# Can we still call it the p state at 3 T?

Hi Ximena,

Yes, at 3 T you can keep the label "p" for your $g=0.001$ case. For the ideal hydrogen case, drop it at every field: turning the magnet down won't bring a p state back.

The curves come from diagonalizing the diamagnetic energy (the part growing as $B^2$) among the $n=10$, $m=0$ states with odd $l$. This is a model: hydrogen without fine structure, with the p level raised by hand by $g/n^3$ hartree.

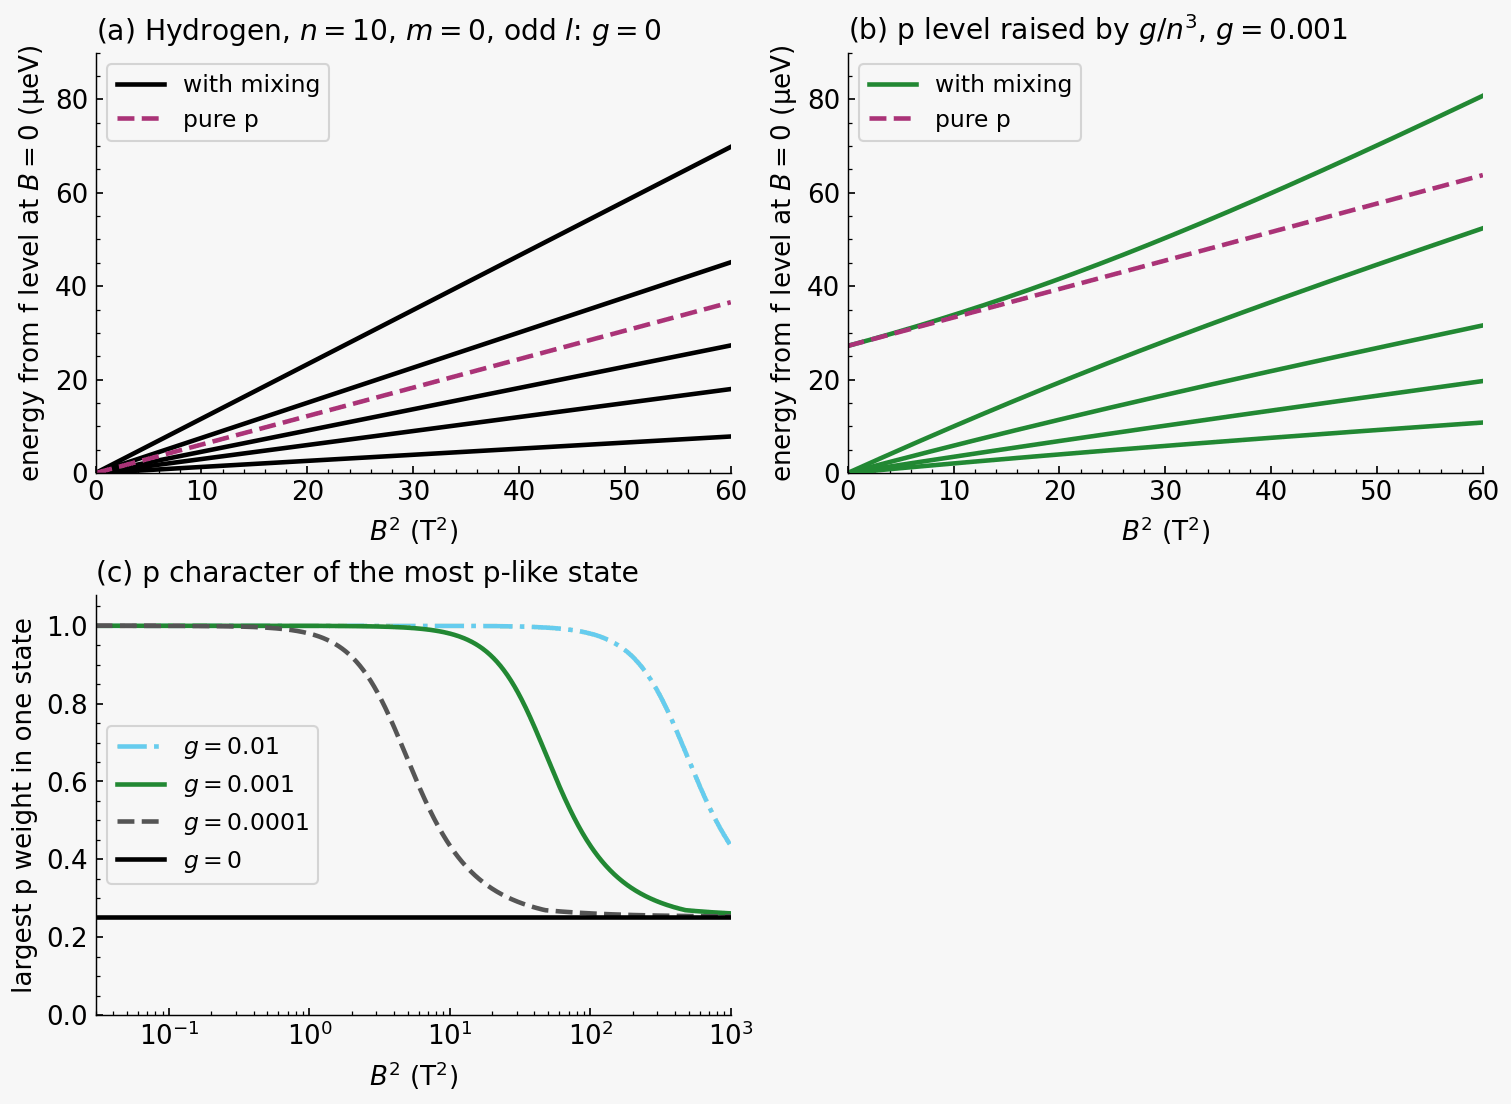

What protects the p state is its head start in energy. Read the gap between the p level and the others at the left edge of panel (b). At 3 T, $B^2=9$ T², and the field couples p to f with a strength of 3.4 µeV. Divide that by the gap and square it: this is roughly the share of p character lost. Then check your result on the green curve in panel (c).

In hydrogen there is no gap to divide by. The field has to separate the levels and mix them, and both effects grow as $B^2$. Doubling $B^2$ therefore doubles every energy shift but leaves the states themselves unchanged. That's why panel (a) is a fan of straight lines from one point, and why the black line in (c) is flat. Its height tells you how little p character even the best candidate has.

The same argument gives you a rule for other gaps: only $B^2/g$ matters. Compare the green and dark grey curves in (c): they have the same shape, one decade apart. So if your gap turns out ten times smaller, you'd need

$$B=\frac{3\ \text{T}}{\sqrt{10}}\approx 0.95\ \text{T}$$

to keep the p state equally pure.

Best,
Anselm